## Layer order and the band edge of an alloy

A hole in a crystal whose site energies vary can lower its energy by gathering where those energies are low. Confining it costs kinetic energy. For a weak variation in the form of a single wave, second-order perturbation theory gives the net lowering relative to the average site energy:

$$\Delta E \approx \frac{\sigma^2}{t\kappa}$$

Here $\sigma^2$ is the variance of the site energies, $t$ is the hopping between neighbouring anions, and $\kappa$ is a number set by the wavelength and the lattice.

The example is a tight-binding model of an AlGaN-like alloy with zincblende connectivity, standing in for a semilocal density-functional calculation. Each Al neighbour raises an anion's hole energy by a fixed step $D$.

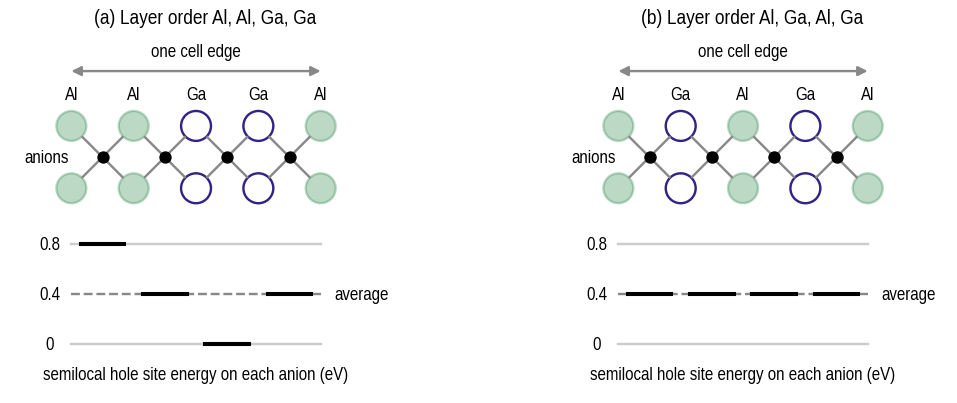

Both cells are half Al, and their bars have the same average. In (a), the bars trace one full wave along the cell edge. Squaring each bar's distance from the dashed line and averaging over the four layers gives $\sigma^2 = 0.08\ \mathrm{eV^2}$.

Each anion has twelve nearest anions. Four lie in its own layer, in phase with it; the other eight lie a quarter wave away and contribute nothing. Hence $\kappa = 12 - 4 = 8$. With $t = 0.12$ eV,

$$\Delta E \approx \frac{0.08}{8 \times 0.12}\ \mathrm{eV} \approx 83\ \mathrm{meV}.$$

This lowering of the hole energy narrows the gap. In (b), the bars give $\sigma^2 = 0$, so the hole gains nothing from the layering. The electron is different: in this model its site energies belong to the cations, which still alternate.

**Use on a new case.** For a fixed arrangement, $\sigma$ is proportional to $D$, so the lowering scales as $D^2/t$. Raising $D$ from 0.20 to 0.22 eV and $t$ from 0.12 to 0.13 eV multiplies the result for (a) by $1.1^2 \times 0.12/0.13 \approx 1.12$, giving about 93 meV. The estimate requires $\sigma$ to be well below $t\kappa$.